Appendix A. Lobe area of the pinched loop of a linear-drift memristor

A.1 Definitions and conventions

A charge-controlled memristor is a two-terminal element whose voltage v and current i obey

v = M(q) i,  dq/dt = i.  (A1)

Here q is the charge that has passed since t = 0, so that q(0) = 0, and the memristance M(q) is a finite positive resistance with initial value M₀ = M(0). The current is positive when it enters the terminal at which v is counted positive. An ideal current source imposes

i = I₀ sin θ,  θ = ωt,  ω = 2πf,  (A2)

with amplitude I₀ > 0 and frequency f. Integration from t = 0 gives

q = Q(1 − cos θ),  Q = I₀/ω.  (A3)

The charge rises from 0 to 2Q during the positive half-period and returns to 0 during the negative one. The point (i, v) therefore traces a closed curve. Since v vanishes whenever i does, the curve is pinched at the origin, and since M is positive it has one lobe in the first quadrant and one in the third.

We plot i horizontally and v vertically and define the signed lobe areas

A₊ = ∫ v di over 0 ≤ θ ≤ π,  A₋ = ∫ v di over π ≤ θ ≤ 2π.  (A4)

With these axes a lobe traversed clockwise has positive signed area. The areas have the unit of voltage times current, the watt.

A.2 A cell with one state variable

An element with constant M traces a straight line, so a loop requires at least one state variable. The linear-drift model of a TiO₂ cell has one. It consists of a film of thickness D, divided into a doped zone of thickness w and an undoped zone of thickness D − w. The state is the continuous variable x = w/D, with initial value x₀ between 0 and 1. The model rests on three premises.

First, the zones are ohmic resistors in series, each with a resistance proportional to its thickness. The fully doped film has resistance R_on and the undoped film has resistance R_off > R_on. With ΔR = R_off − R_on,

M = R_on x + R_off (1 − x) = R_off − ΔR x.  (A5)

Second, the whole current passes through these resistors: the cell has no capacitance, inductance or contact resistance.

Third, the boundary between the zones moves with velocity μE, where μ is a constant dopant mobility and E is the field in the doped zone. The polarity is chosen so that a positive current widens this zone.

The voltage across the doped zone is R_on x i and its thickness is xD, so E = R_on i/D. The equation of motion dw/dt = μE becomes

dx/dt = i/q_D,  q_D = D²/(μR_on).  (A6)

The constant q_D is the charge that carries the boundary across the whole film. Equation (A6) integrates to x = x₀ + q/q_D, and substitution in (A5) gives

M(q) = M₀ + aq,  M₀ = R_off − ΔR x₀,  a = −ΔR/q_D.  (A7)

The boundary has to stay inside the film. By (A3) its farthest position is x_max = x₀ + 2Q/q_D, and the requirement x_max ≤ 1 is equivalent to

ω ≥ ω_min = 2I₀/[(1 − x₀) q_D].  (A8)

Under the three premises and condition (A8), the linear law (A7) holds throughout the cycle and M ≥ R_on > 0. The chosen polarity makes a negative. The formulas for the loop below are written for either sign of a.

A.3 The loop in closed form

Inserting (A3) in (A7) gives M = M_c − aQ cos θ, where M_c = M₀ + aQ is the memristance averaged over a period. The voltage is then

v = M_c I₀ sin θ − (aQI₀/2) sin 2θ.  (A9)

It contains a fundamental in phase with the current and a second harmonic of amplitude |a|I₀²/(2ω). To eliminate θ we use cos θ = ±√(1 − i²/I₀²), with the upper sign while the current increases and the lower sign while it decreases. This yields two branches,

v = M_c i ∓ aQ i √(1 − i²/I₀²),  (A10)

which together form the quartic curve

(v − M_c i)² = (a/ω)² i² (I₀² − i²).  (A11)

For a ≠ 0 this is a figure of eight, sheared along the line v = M_c i. It is unchanged by (i, v) → (−i, −v), so its two lobes are congruent. The branches meet at the tips i = ±I₀ and cross at the origin, where their slopes are M₀ (at θ = 0) and M₀ + 2aQ (at θ = π).

The vertical distance between the branches at a given current is

Δv = 2|a|Q |i| √(1 − i²/I₀²) = |a|QI₀ |sin 2θ|.  (A12)

It is greatest at |i| = I₀/√2, where it equals

Δv_max = |a|I₀²/ω.  (A13)

A.4 Lobe area

Along the loop di = I₀ cos θ dθ. With M = M_c − aQ cos θ, the first integral in (A4) is

A₊ = I₀² ∫ (M_c sin θ cos θ − aQ sin θ cos²θ) dθ,  0 ≤ θ ≤ π.

Over this interval sin θ cos θ integrates to 0 and sin θ cos²θ integrates to 2/3. Over the second half-period the two integrals are 0 and −2/3. Hence

A₊ = −2aI₀³/(3ω),  A₋ = +2aI₀³/(3ω),  (A14)

and each lobe has the geometric area

A = 2|a|I₀³/(3ω).  (A15)

Integrating the gap (A12) from i = 0 to I₀ gives the same value, A = (2/3) I₀ Δv_max. The area does not contain M₀, because a constant resistance shears the loop without changing the gap. For a < 0 the first-quadrant lobe runs clockwise: the current rises at a higher resistance than that at which it falls. The third-quadrant lobe runs anticlockwise, and the signed areas cancel over a full period.

In terms of the parameters of the cell,

A = 2μR_on ΔR I₀³/(3ωD²).  (A16)

At a given amplitude, the largest area compatible with (A8) is reached at ω = ω_min and equals (M₀ − R_on)I₀²/3.

The lobe area differs from the dissipated power. In the period average of vi the second harmonic of (A9) drops out, being orthogonal to sin θ, and the mean power is

P = M_c I₀²/2.  (A17)

A.5 Collapse at high frequency

The departure of the loop from the line of the initial resistance is

v − M₀i = aQI₀ sin θ (1 − cos θ).

The derivative of sin θ (1 − cos θ) is cos θ − cos 2θ, which vanishes for cos θ = 1 and cos θ = −1/2. The largest magnitude, 3√3/4, occurs at θ = 2π/3 and 4π/3. The largest departure over the cycle is therefore

δ = max |v − M₀i| = (3√3/4) |a|I₀²/ω.  (A18)

Measuring currents in units of I₀ and voltages in units of M₀I₀ leaves one positive parameter ε, in terms of which

ε = |a|I₀/(M₀ω),  A/(M₀I₀²) = 2ε/3,  δ/(M₀I₀) = (3√3/4) ε.  (A19)

At fixed I₀ the parameter ε falls as 1/ω. The area, the gap and the departure all fall in the same proportion, and the loop converges uniformly to the straight segment v = M₀i, |i| ≤ I₀. The mean power tends to the finite value M₀I₀²/2 of a resistor M₀.

The cause of the collapse is the shrinking charge swing 2I₀/ω, which moves the boundary less and less. If I₀ is instead raised in proportion to ω, then Q and ε stay constant and the scaled loop keeps its shape. A fixed current amplitude is thus a premise of the inverse-frequency law.

A.6 Numerical example

We assume the round model parameters D = 10 nm, μ = 10⁻¹⁰ cm²/(V s), R_on = 100 Ω, R_off = 16 kΩ and x₀ = 0.1. All the numbers that follow are results for this model cell, not properties of TiO₂. Equations (A6) and (A7) give q_D = 100 μC, M₀ = 14.41 kΩ and a = −159 Ω/μC.

The cell is driven with I₀ = 200 μA at 1 Hz and at 100 Hz. Condition (A8) requires f ≥ 0.707 Hz, which both frequencies satisfy. At the limiting frequency the lobe area would be 191 μW.

Table A1. The linear-drift cell at the two frequencies. In each row the first value is for 1 Hz and the second for 100 Hz.

Charge swing 2Q (μC):  63.7;  0.637
Farthest boundary position x_max:  0.737;  0.106
Lowest memristance M₀ + 2aQ (kΩ):  4.29;  14.31
Mean memristance M_c (kΩ):  9.35;  14.36
Loop parameter ε:  0.351;  0.00351
Largest gap Δv_max (V):  1.01;  0.0101
Largest departure δ (V):  1.31;  0.0131
Area of one lobe A (μW):  135;  1.35
Mean power P (μW):  187;  287

At 1 Hz the boundary sweeps 63.7 % of the film, and δ is 45.6 % of M₀I₀. At 100 Hz these figures are 0.637 % and 0.456 %. The lobe area falls by a factor of 100, the ratio of the frequencies. The mean power rises between the same two frequencies, because M_c moves up towards M₀.

A.7 Comparison with a general memristance

Now let M(q) be any positive, continuously differentiable function on an interval 0 ≤ q ≤ q₁, with derivative M′. Keep the drive (A2) and take ω ≥ 2I₀/q₁, so that the charge stays in this interval. The substitution θ → 2π − θ preserves q and reverses i and v, so A₋ = −A₊ still holds.

Write v di = M d(i²/2) and integrate by parts. The boundary term vanishes because i = 0 at both ends of the half-period, which leaves A₊ = −(1/2) ∫ i² M′(q) dq, with q running from 0 to 2Q. Equations (A2) and (A3) give i² = ω²q(2Q − q), and the integral of q(2Q − q) over this range is 4Q³/3. Therefore

A₊ = −2⟨M′⟩I₀³/(3ω),  (A20)

⟨M′⟩ = [3/(4Q³)] ∫ M′(q) q(2Q − q) dq,  0 ≤ q ≤ 2Q.  (A21)

The general signed area is thus the linear result (A14) with a replaced by an average of the slope. The weight is a non-negative parabola, normalised to one and centred on q = Q. If M is monotonic, the branches do not exchange order within a lobe and |A₊| is the geometric area. Three consequences follow.

The first is a bound. Let K be the maximum of |M′| on the interval. The two passages through a given current occur at the charges Q(1 ± |cos θ|), so the gap is at most (A12) with |a| replaced by K. Likewise |M − M₀| ≤ Kq. The geometric area of a lobe is then at most 2KI₀³/(3ω), and δ is at most (3√3/4)KI₀²/ω. Every memristor of this class collapses onto v = M₀i at fixed I₀, and the linear cell attains both bounds.

The second is the high-frequency limit. As ω → ∞ the averaging interval shrinks to q = 0, so ⟨M′⟩ → M′(0) and ωA₊ → −(2/3)M′(0)I₀³. The area is asymptotically proportional to 1/ω provided that M′(0) ≠ 0. For M = M₀ + aq + bq², for example, ⟨M′⟩ = a + 2bQ and

A₊ = −2aI₀³/(3ω) − 4bI₀⁴/(3ω²),  (A22)

which falls as 1/ω² when a = 0 and b ≠ 0.

The third is a converse. Suppose that, at fixed I₀, the product ωA₊ has the same value for all ω ≥ 2I₀/q₁. Then ⟨M′⟩ is a constant, which we call a. With s = 2Q, the integral of [M′(q) − a] q(s − q) from 0 to s vanishes for every s between 0 and q₁. Differentiating twice with respect to s gives s[M′(s) − a] = 0. The linear law is therefore the only one in this class whose signed lobe area is proportional to 1/ω over that whole frequency range.

To put numbers to the comparison, keep (A5) and all parameters of Section A.6, but assume a drift that slows near the faces of the film, dx/dq = 4x(1 − x)/q_D. Its solution is

x = 1/[1 + g exp(−4q/q_D)],  g = (1 − x₀)/x₀.  (A23)

The slope is M′ = 4x(1 − x)a, with a given by (A7). This memristance is monotonic and has |M′| ≤ |a|, so its lobe area cannot exceed that of the linear cell. The ratio of the two areas is ⟨M′⟩/a, which tends to 4x₀(1 − x₀) = 0.360 at high frequency.

Quadrature of (A21) gives ⟨M′⟩/a = 0.784 at 1 Hz and 0.364 at 100 Hz. By (A20) the lobe areas are 106 μW and 0.491 μW, both below the corresponding entries of Table A1. They differ by a factor of 216, against 100 for the linear cell, because the smaller charge swing at the higher frequency confines the boundary to a range where the mean slope of M(q) is smaller in magnitude.

On logarithmic axes the lobe area of the linear cell falls with frequency along a straight line of slope −1, while that of the cell with slowed drift stays below it and approaches a parallel line at 4x₀(1 − x₀) = 0.360 times the linear value. The curves follow from (A15) and (A20) at fixed I₀ = 200 μA and x₀ = 0.1, with the other parameters of Section A.6. They start just above 0.707 Hz, the lowest frequency that (A8) allows for the linear cell.

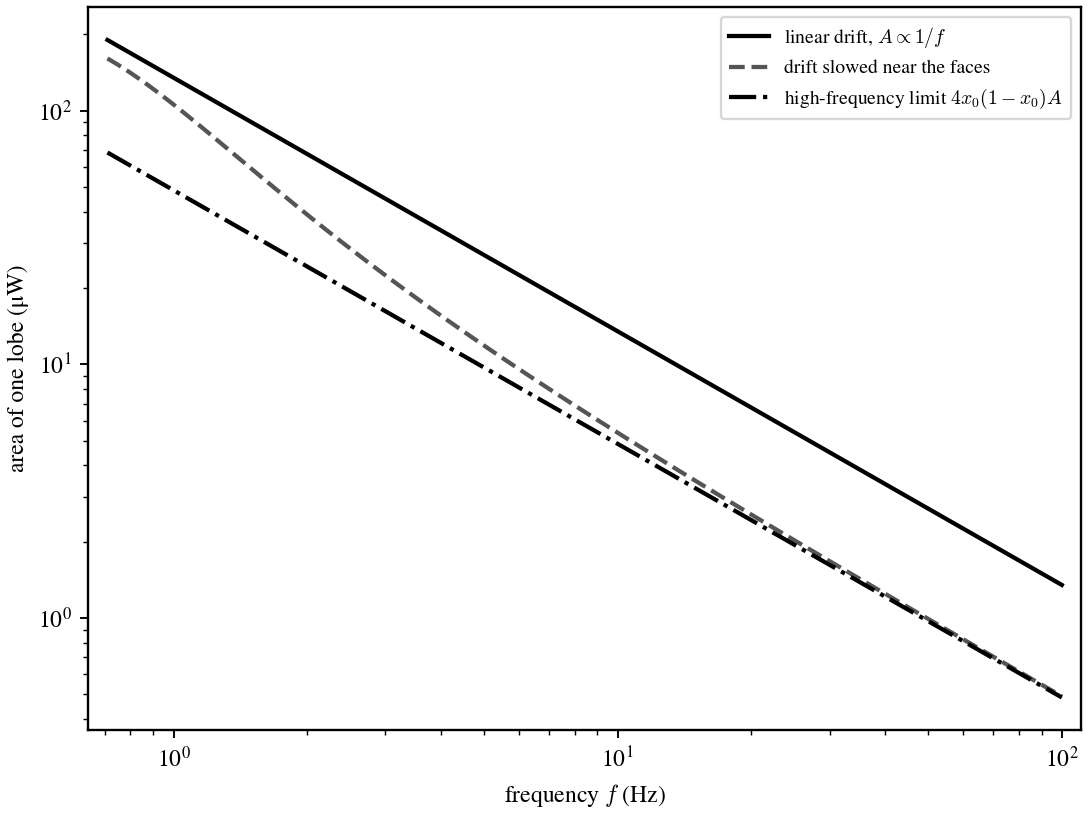

